# Linear radial growth of a thin oxide platelet

## Model and conventions

An oxide platelet in silicon is modelled as a circular disc of radius $a$ and full thickness $h$. Cylindrical coordinates $(\rho,\varphi,z)$ have their origin at its centre, with $z$ along the normal.

Concentrations count oxygen atoms per unit volume:

- $C$: dissolved oxygen at a point of the crystal;
- $C_O$: its value far from the platelet;
- $C_i$: its value at the interface;
- $C_p$: oxygen bound in the oxide.

The excess is $\Delta C=C_O-C_i>0$. The capture rate $J$ is the number of atoms entering the platelet per unit time through its whole surface.

Premises:

1. **Fick's law.** The flux density is $-D\nabla C$, with $D$ constant and isotropic.
2. **Diffusion control.** $C=C_i$ on the whole interface, with $C_i$ independent of position and of $a$.
3. **Fixed thickness.** Oxygen captured anywhere on the platelet is built in at the rim without delay, so $h$ is constant.
4. **Thin disc.** $a\gg h$; in the diffusion problem the platelet has zero thickness.
5. **Quasi-static field.** At each instant $\nabla^2C=0$ for the current radius.
6. **Dilute solution.** $C_p$ is constant and $C_O\ll C_p$. The platelet is fed by diffusion; the dissolved oxygen in the volume swept by the rim is left out of the balance.
7. **Isolated platelet.** The crystal is infinite and $C_O$ is constant.

## Problem 1. The concentration field

Solve $\nabla^2C=0$ with $C=C_i$ on the disc and $C\to C_O$ at infinity. Use oblate spheroidal coordinates,

$$\rho=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\,\xi\eta,$$

with $\xi\ge0$ and $-1\le\eta\le1$. Find the field on the axis and far away.

**Solution.** Eliminating $\eta$ gives

$$\frac{\rho^2}{a^2(1+\xi^2)}+\frac{z^2}{a^2\xi^2}=1 .$$

Surfaces of constant $\xi$ are oblate spheroids with common focal radius $a$. The surface $\xi=0$ is the disc, with $\eta>0$ on the upper face and $\eta<0$ on the lower. Neither boundary condition involves $\eta$ or $\varphi$, so try $C=C(\xi)$.

The coordinates are orthogonal, with scale factors

$$g_\xi=a\sqrt{\frac{\xi^2+\eta^2}{1+\xi^2}},\qquad g_\eta=a\sqrt{\frac{\xi^2+\eta^2}{1-\eta^2}},\qquad g_\varphi=\rho .$$

Hence $g_\eta g_\varphi/g_\xi=a(1+\xi^2)$ and $g_\xi g_\eta g_\varphi=a^3(\xi^2+\eta^2)$. Laplace's equation becomes

$$\nabla^2C=\frac{1}{a^2(\xi^2+\eta^2)}\,\frac{d}{d\xi}\left[(1+\xi^2)\frac{dC}{d\xi}\right]=0 .$$

So $dC/d\xi\propto1/(1+\xi^2)$, and $C$ is linear in $\arctan\xi$. This function runs from $0$ on the disc to $\pi/2$ at infinity, which fixes both constants:

$$C=C_i+\frac{2}{\pi}\,\Delta C\,\arctan\xi .\tag{1}$$

By the maximum principle, (1) is the unique continuous solution.

On the axis $|\eta|=1$ and $\xi=|z|/a$. At $|z|=a$ the concentration is midway between $C_i$ and $C_O$: the depleted region has the size of the radius.

The distance $r$ from the centre obeys $r^2=a^2(1+\xi^2-\eta^2)$. For $r\gg a$, therefore, $\xi\simeq r/a$ and $\arctan\xi\simeq\pi/2-a/r$, so

$$C\simeq C_O-\frac{2a}{\pi r}\,\Delta C .\tag{2}$$

## Problem 2. The capture rate

Find the flux density $j(\rho)$ into one face and the total rate $J$. Check $J$ against the far field. Which part of the disc takes up half of the oxygen?

**Solution.** On the disc $\rho=a\sqrt{1-\eta^2}$, so $g_\xi=a|\eta|=\sqrt{a^2-\rho^2}$. The inward flux density is

$$j(\rho)=\frac{D}{g_\xi}\frac{dC}{d\xi}\bigg|_{\xi=0}=\frac{2D\,\Delta C}{\pi\sqrt{a^2-\rho^2}} .\tag{3}$$

It diverges at the rim, but integrably. Summing over **both** faces,

$$J=2\int_0^a j\,2\pi\rho\,d\rho=8D\,\Delta C\int_0^a\frac{\rho\,d\rho}{\sqrt{a^2-\rho^2}} .$$

The last integral equals $a$:

$$\boxed{J=8Da\,(C_O-C_i)}\tag{4}$$

Check: by (2), the inward current through a large sphere is

$$4\pi r^2D\,\frac{\partial C}{\partial r}=4\pi D\,\frac{2a}{\pi}\,\Delta C=8Da\,\Delta C .$$

The rate is proportional to the radius: the area scales as $a^2$, and the gradient at given $\rho/a$ as $1/a$.

Integrating (3) from $\rho$ to $a$ shows that the ring outside $\rho$ takes the fraction $\sqrt{1-\rho^2/a^2}$ of $J$. Half of the oxygen thus arrives at $\rho>\sqrt3\,a/2$, on a quarter of the area. By premise 3, all of it ends up at the rim.

## Problem 3. The growth law

(a) Derive $a(t)$ and the number $N(t)$ of oxygen atoms in the platelet, given $a(0)=a_0$.

(b) Replace premise 3 by a fixed shape, $h=\kappa a$ with constant $\kappa\ll1$. How does the radius grow then?

**Solution.** (a) The platelet holds $N=\pi a^2hC_p$ atoms. Conservation of oxygen, $dN/dt=J$, reads at fixed $h$

$$2\pi a h\,C_p\,\frac{da}{dt}=8Da\,\Delta C .\tag{5}$$

The rim area $2\pi ah$ and the capture rate are both proportional to $a$, so the radius cancels:

$$\boxed{\frac{da}{dt}=v=\frac{4D\,(C_O-C_i)}{\pi h\,C_p}}\tag{6}$$

Under premises 1–7 the speed $v$ is constant. Then

$$a=a_0+vt,\qquad N=\pi hC_p\,(a_0+vt)^2 .\tag{7}$$

The radius is linear in time and the oxygen content quadratic. Halving $h$ doubles $v$: at a given radius the same supply fills a rim half as high.

(b) Now $N=\pi\kappa a^3C_p$, and the balance is $3\pi\kappa a^2C_p\,da/dt=8Da\,\Delta C$. Integration gives

$$a^2=a_0^2+\frac{16D\,\Delta C}{3\pi\kappa C_p}\,t .$$

The same capture rate now yields parabolic growth. The linear law (7) comes from (4) combined with the fixed thickness.

## Problem 4. Bounds for a finite thickness

Drop premise 4. Treat the platelet as a cylinder with $h<2a$, whose faces and rim are held at $C_i$. Bound its capture rate and its growth speed from both sides.

**Solution.** *Step 1: a body captures at least as much as any body it encloses.* Put $w=(C_O-C)/\Delta C$, so that $w=1$ on the body and $w\to0$ at infinity. Green's identity gives

$$J=D\,\Delta C\int|\nabla w|^2\,dV ,$$

taken over the space outside the body. By Dirichlet's principle, the harmonic $w$ minimises this integral among functions with those boundary values. The field of an enclosing body, continued by $w=1$ through its interior, is an admissible trial function for the enclosed body. Hence $J_{\text{inner}}\le J_{\text{outer}}$.

*Step 2: capture by a spheroid.* Take an oblate spheroid with semi-axes $A$ and $bA$, where $0<b<1$. Its focal radius is $f=A\sqrt{1-b^2}$. In the coordinates of Problem 1, with $f$ in place of $a$, its surface is $\xi_s=bA/f$, and $\operatorname{arccot}\xi_s=\arccos b$. The field is

$$w=\frac{\operatorname{arccot}\xi}{\arccos b}\simeq\frac{f}{r\arccos b}\qquad(r\gg f).$$

The current through a large sphere is then

$$J_{\text{sph}}=4\pi D\,\Delta C\,\frac{A\sqrt{1-b^2}}{\arccos b}.\tag{8}$$

*Step 3: enclose the cylinder.* A spheroid is convex, so it contains the cylinder if it passes through the two edges $\rho=a$, $z=\pm h/2$. This requires $A^2=a^2+h^2/(4b^2)$. Any $b$ gives a bound; choose

$$b=\left(\frac{h}{2a}\right)^{2/3},\qquad\text{so that}\qquad A=a\sqrt{1+b}.$$

The cylinder in turn contains the flat disc of radius $a$. From (4) and (8),

$$1\le\frac{J}{8Da\,\Delta C}\le U,\qquad U=\frac{\pi}{2}\,\frac{\sqrt{(1+b)(1-b^2)}}{\arccos b}.\tag{9}$$

For small $b$,

$$U=1+\left(\frac12+\frac2\pi\right)b+O(b^2).$$

The bounds meet as $h/a\to0$, so (4) is the thin limit of the cylinder's capture rate.

*Step 4: growth.* The left side of (5) is unchanged, so $v\le da/dt\le Uv$. With $\theta=\arccos b$, one has $U=(\pi/2)\sqrt{1+b}\,\sin\theta/\theta$. Both variable factors increase with $b$, so $U$ falls as the platelet widens. With $U_0$ its value at $a_0$,

$$a_0+vt\le a(t)\le a_0+U_0\,vt .\tag{10}$$

## Problem 5. The range of radii

Premise 5 supposes that diffusion across the depleted region is fast compared with the change of radius. Express this as a condition on $a/h$ and combine it with premise 4.

**Solution.** The depleted region has size $a$ (Problem 1), so its diffusion time is $\tau_D=a^2/D$. The radius changes on the time scale $\tau_g=a/v$. Their ratio is the Péclet number

$$\mathrm{Pe}=\frac{\tau_D}{\tau_g}=\frac{av}{D}=\frac{4}{\pi}\,\frac{a}{h}\,\frac{\Delta C}{C_p}.\tag{11}$$

The diffusivity cancels. Premises 4 and 5 together require

$$1\ll\frac ah\ll\frac{\pi C_p}{4\,\Delta C}.\tag{12}$$

By premise 6 the upper limit is much larger than 1.

## Problem 6. Competition for oxygen

Drop premise 7. The crystal contains $n$ identical platelets per unit volume, with $n$ constant and $na^3\ll1$. Let $C_O$ now be the total oxygen content, dissolved plus precipitated. Assume that each platelet sees the mean dissolved concentration $\bar C$ as its far value. Find $a(t)$, and the condition for $da/dt$ to stay within a fraction $\delta$ of $v$.

**Solution.** Leaving out the volume occupied by the platelets, as in premise 6, conservation of oxygen gives

$$\bar C=C_O-n\pi a^2hC_p .$$

Insert $\bar C$ for $C_O$ in the growth law (6), and keep $v$ for the undepleted speed:

$$\frac{da}{dt}=v\left(1-\frac{a^2}{a_\infty^2}\right),\qquad a_\infty=\sqrt{\frac{\Delta C}{\pi nhC_p}}.\tag{13}$$

At $a=a_\infty$ the mean concentration equals $C_i$ and growth stops. The oxide volume fraction there is $n\pi a_\infty^2h=\Delta C/C_p\ll1$, consistent with the balance used.

Separate the variables. For $a_0<a_\infty$,

$$a=a_\infty\tanh\left(\frac{vt}{a_\infty}+\operatorname{artanh}\frac{a_0}{a_\infty}\right).\tag{14}$$

For $n\to0$ at fixed $t$, $a_\infty\to\infty$ and (14) reduces to (7).

By (13), the relative loss of speed is $a^2/a_\infty^2$, which is also the precipitated fraction of the excess oxygen. It stays at or below $\delta$ up to the radius $a$ if

$$n\le\frac{\delta\,\Delta C}{\pi a^2hC_p}=\frac{\delta\,\Delta C}{N}.\tag{15}$$

## Problem 7. A platelet in low-oxygen silicon at 850 °C

A wafer with $C_O$ = 5 × 10¹⁷ cm⁻³ is annealed at 850 °C for 100 hours. It contains a platelet of thickness $h$ = 3 nm and initial radius $a_0$ = 30 nm. The following parameters are assumed for a model crystal at this temperature, and all results are those of the model:

- $D$ = 6 × 10⁻¹³ cm²/s;
- $C_i$ = 5 × 10¹⁶ cm⁻³;
- $C_p$ = 4.5 × 10²² cm⁻³.

(a) Find the growth speed, and the final radius, oxygen content and capture rate.

(b) Examine premises 4, 5 and 6.

(c) Find the effect of competition for the assumed platelet densities $n_1$ = 10⁹ cm⁻³ and $n_2$ = 10¹¹ cm⁻³. Up to which density does (15) guarantee a speed within 5 % of $v$ throughout the anneal?

**Solution.** (a) The excess is $\Delta C$ = 4.50 × 10¹⁷ cm⁻³. Equation (6) gives

$v$ = 2.55 × 10⁻¹¹ cm/s, or 0.917 nm per hour.

By (7), the final radius is 122 nm. The platelet then holds 6.28 × 10⁶ oxygen atoms, compared with 3.82 × 10⁵ at the start. By (4), its capture rate has risen from 6.48 to 26.3 atoms per second, in proportion to the radius.

(b) Equations (7), (9) and (11) give:

| $t$ (hours) | $a$ (nm) | $a/h$ | $U$ | Pe |
|---|---|---|---|---|
| 0 | 30 | 10 | 1.16 | 1.27 × 10⁻⁴ |
| 30 | 57.5 | 19.2 | 1.10 | 2.44 × 10⁻⁴ |
| 100 | 122 | 40.6 | 1.06 | 5.16 × 10⁻⁴ |

*Premise 4.* The finite thickness raises the speed by at most 15.6 % at the initial radius and at most 6.1 % at the final one. By (10), the cylindrical platelet ends with a radius between 122 and 136 nm.

*Premise 5.* At the final radius $\tau_D$ = 247 s, while $\tau_g$ = 133 hours. The upper limit in (12) is 7.85 × 10⁴, more than a thousand times the largest $a/h$ in the table.

*Premise 6.* The ratio $C_O/C_p$ is 1.1 × 10⁻⁵.

(c) Equations (13) and (14) give:

| Density (cm⁻³) | $a_\infty$ (nm) | $a$ after 30 hours (nm) | $a$ after 100 hours (nm) | Final loss of speed (%) |
|---|---|---|---|---|
| 10⁹ | 1030 | 57.5 | 121 | 1.38 |
| 10¹¹ | 103 | 52.9 | 85.6 | 69.0 |

The larger of the two final values of $na^3$ is 6.3 × 10⁻⁵, so both cases meet the premise $na^3\ll1$. At $n_1$ the final radius lies within one per cent of the linear law. At $n_2$ more than half of the excess oxygen has precipitated, and the speed has dropped by the same fraction.

The radius bends away from the straight line (7) the earlier, the more platelets share the oxygen. The figure shows $a(t)$ from (14) for $n_1$, $n_2$ and the intermediate density 1 × 10¹⁰ cm⁻³, with $h$ = 3 nm and $a_0$ = 30 nm, continued beyond the 100 hours of the anneal. At $n_1$ growth remains nearly linear, while at $n_2$ the radius levels off at $a_\infty$ = 103 nm.

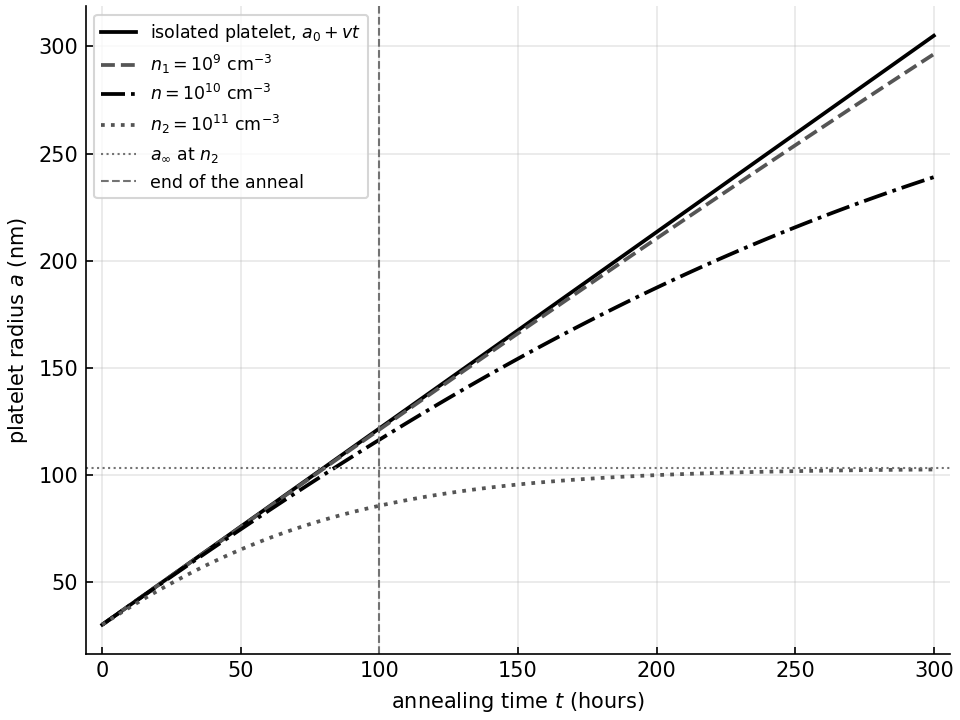

Competition slows growth, so the radius stays at or below the value from (7). Inserting the final $N$ of part (a) into (15) therefore gives a sufficient condition: $n\le$ 3.6 × 10⁹ cm⁻³. Up to this density the thin model platelet, 3 nm thick, widens throughout the anneal at a speed within 5 % of the constant value $v=4D(C_O-C_i)/(\pi hC_p)$, which is 0.917 nm per hour.